Dear colleague, a trench wall that leans slightly from the vertical reflects ions onto the floor beside its foot, and there they add to the ions that arrive directly. For vertical ions of flux J and a planar wall of height H, tilted by α from the vertical and reflecting specularly with probability R, the added floor flux is

G = R J cos 2α

and it is uniform over a strip that starts at the wall foot and has the width

w = H tan α / cos 2α.

The premises are listed first. The derivation follows, then its consequences for a floor divided into cells and sampled with random ions, and then a numerical case.

PREMISES AND CONVENTIONS

(a) The trench is uniform along its length, so a cross-section with horizontal coordinate x and height z describes it. The floor is the segment 0 ≤ x ≤ W at z = 0. The left wall is the straight line from its foot (0, 0) to its top edge (−H tan α, H). The right wall is its mirror image, from (W, 0) to (W + H tan α, H). The trench therefore narrows towards the floor, and α is the tilt of each wall, not the angle between the two walls.

(b) The tilt obeys 0 < α < π/4.

(c) Ions cross the plane z = H travelling straight down. Their flux J, counted per unit horizontal area and unit time, is the same at every x, and so is their energy distribution.

(d) Between surfaces the ions move in straight lines. Gas collisions and deflecting fields are left out of the model.

(e) An ion that hits a wall is reflected specularly with probability R and is otherwise lost from the count. All ions meet the wall at the same angle, so a single R, averaged over their energies, describes the whole wall. The ion may lose energy at the reflection, since the result counts ions and not energy.

(f) The floor flux counts first arrivals at the floor, per unit floor area and unit time. Ions that leave the floor again are not followed.

STEP 1: THE DIRECTION AFTER REFLECTION

The unit normal of the left wall, pointing into the trench, is

n = (cos α, sin α).

It is perpendicular to the downward wall direction (sin α, −cos α), because their scalar product is cos α sin α − sin α cos α = 0.

The incoming direction is v = (0, −1), so v·n = −sin α. Specular reflection reverses the normal component and keeps the tangential one:

v′ = v − 2 (v·n) n
   = (2 sin α cos α, −1 + 2 sin² α)
   = (sin 2α, −cos 2α).

The reflected ion thus travels at the angle 2α from the vertical. Two facts follow. First, cos 2α > 0 by premise (b), so the ion still moves down. Second, v′·n = sin α > 0, so its distance from the plane of the left wall grows and it does not hit that wall again.

STEP 2: THE LANDING POINT

Let the ion hit the left wall at height h. It starts its reflected path at (−h tan α, h). While it descends by h, it moves to the right by h tan 2α, because the ratio of its horizontal to its downward velocity is sin 2α / cos 2α. If no other surface intervenes, it reaches the floor at

x = h (tan 2α − tan α).

The bracket simplifies when both terms are put over one denominator:

tan 2α − tan α
   = (sin 2α cos α − cos 2α sin α) / (cos 2α cos α)
   = sin(2α − α) / (cos 2α cos α)
   = tan α / cos 2α.

Hence

x = h tan α / cos 2α.

An ion that hits the wall at its foot lands at x = 0, and one that hits at the top edge lands at x = w = H tan α / cos 2α. Since x is proportional to h, the heights between 0 and H fill the strip 0 < x < w once, without gaps or folds.

STEP 3: THE FLUX IN THE STRIP

Let u = h tan α be the horizontal distance between the ion's original vertical path and the wall foot. Step 2 then reads

x = u / cos 2α,   so   dx = du / cos 2α.

Per unit trench length, J du ions per unit time fall into the interval du, and R J du of them are reflected. They land in the interval dx. The flux they bring to the floor is

G = R J du/dx = R J cos 2α   for 0 < x < w.

The right-hand side does not contain x, so the added flux is uniform. Beyond x = w the left wall adds nothing.

A count over the whole wall gives an independent check. The wall has the sloping length H / cos α and receives the flux J sin α per unit wall area. It therefore reflects, per unit trench length and unit time,

R · J sin α · H / cos α = R J H tan α

ions. The strip receives G w = R J cos 2α · H tan α / cos 2α = R J H tan α, which is the same number.

The factor cos 2α also has a direct geometrical meaning. Reflection at a plane leaves the width of a parallel beam unchanged, so the reflected beam carries the flux R J through a surface perpendicular to itself. The floor's normal makes the angle 2α with this beam, and the flux per floor area is reduced by cos 2α.

STEP 4: HOW WIDE THE FLOOR MUST BE

The full strip forms if W ≥ w. On its way down, a reflected ion moves steadily to the right and ends at some x ≤ w ≤ W. The right wall lies at x = W + z tan α, which exceeds W for every z > 0. The ion therefore reaches the floor before it can meet the right wall.

If W < w, the ions whose calculated landing point lies beyond W meet the right wall first. The strip is then cut off at x = W, and those ions may reflect a second time. The condition W ≥ w is thus both sufficient and necessary for the full strip.

STEP 5: BOTH WALLS TOGETHER

By mirror symmetry the right wall adds the same flux G over W − w < x < W. Every part of the floor also receives the direct flux J, since no part of a wall lies vertically above the floor. For W ≥ 2w the two strips do not overlap, and the total flux is

J (1 + R cos 2α)   within w of either foot,
J                  on the middle part, of width W − 2w.

For w ≤ W < 2w the strips overlap over a width 2w − W in the middle, and the flux there is J (1 + 2R cos 2α).

The limit of a nearly vertical wall is instructive. At fixed R and H, letting α go to zero gives G → R J but w → 0. The step in flux keeps a finite height while its width, and with it the number of reflected ions, goes to zero.

STEP 6: WHAT A SIMULATION CELL REPORTS

A topography simulation that divides the floor into cells reports the mean flux in each cell. Take the cell 0 < x < b at the left foot. The mean of the left wall's contribution is

G_cell = G            if b ≤ w,
G_cell = G w / b      if b > w.

A cell wider than the strip therefore lowers the added flux by the factor w/b. This is an averaging error, and launching more ions does not remove it.

Random sampling adds a statistical error. Let N ions be launched at independent, uniformly distributed positions across the trench mouth, whose width is

M = W + 2H tan α.

Take a cell with b ≤ w that lies inside the left strip, and count the ions that reach it from the left wall. By Step 3 such an ion must start within an interval of width b cos 2α, and it must survive the reflection. The probability that a launched ion does both is

p = R b cos 2α / M.

The count k is binomial, with mean N p and variance N p (1 − p). Each launched ion represents J M / N real ions per unit time and trench length, so the estimated flux is

G_est = J M k / (N b).

Its mean is J M p / b = R J cos 2α = G, so the estimate is unbiased. Its relative standard deviation is

δ = √(N p (1 − p)) / (N p) = √((1 − p) / (N p)).

Solving for N gives the number of launched ions needed for a chosen δ:

N = (1 − p) / (p δ²).

NUMERICAL ILLUSTRATION: A SILICON TRENCH UNDER IONS FROM AN HBr PLASMA

Take a trench in silicon with a wall tilt α = 2°, a height H = 500 nm and a floor width W = 400 nm. The ions from the HBr plasma are modelled as the vertical beam of premise (c), with an assumed flux J = 10¹⁶ cm⁻² s⁻¹. The reflection probability is assumed to be R = 0.9. The fluxes below are results of this model.

The reflected ions travel at 4° from the vertical, and cos 2α = 0.9976. The width of the strip is

w = H tan α / cos 2α = 17.5 nm.

Since 2w < W, each strip forms in full and the two do not overlap. The flux added in each strip is

G = R J cos 2α = 8.98 × 10¹⁵ cm⁻² s⁻¹,

which is 0.898 times the incident flux. The total flux next to either wall is 1.90 J, and it falls to J at the distance w from the foot. Together the two strips cover 8.75 percent of the floor.

Now divide the floor into cells of width b = 5 nm. The first cell at the foot lies inside the strip and reports the full G. With cells of 40 nm, the first cell is wider than the strip and reports an added flux of 0.393 J, lower than G by the factor w/b = 0.438.

The cell width b is varied in the figure, which shows the mean added flux in the first cell, in units of J, for wall tilts of 1°, 2° and 4° at fixed H = 500 nm and R = 0.9. Each curve stays at G up to b = w and then falls as 1/b. A larger tilt moves this bend to wider cells but hardly changes the height of the plateau.

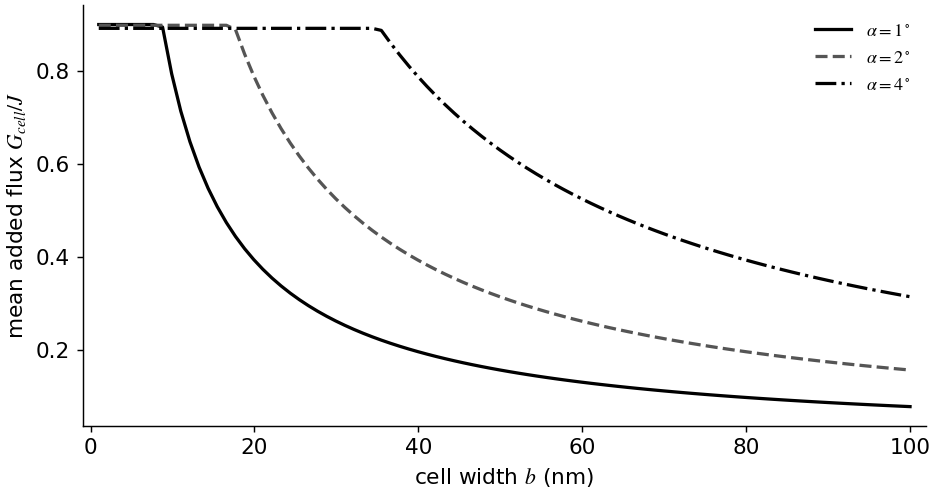

For the 5 nm cell the mouth width is M = 435 nm and the probability is p = 0.0103. A relative standard deviation of 1 percent in the added flux then requires N = 9.59 × 10⁵ launched ions.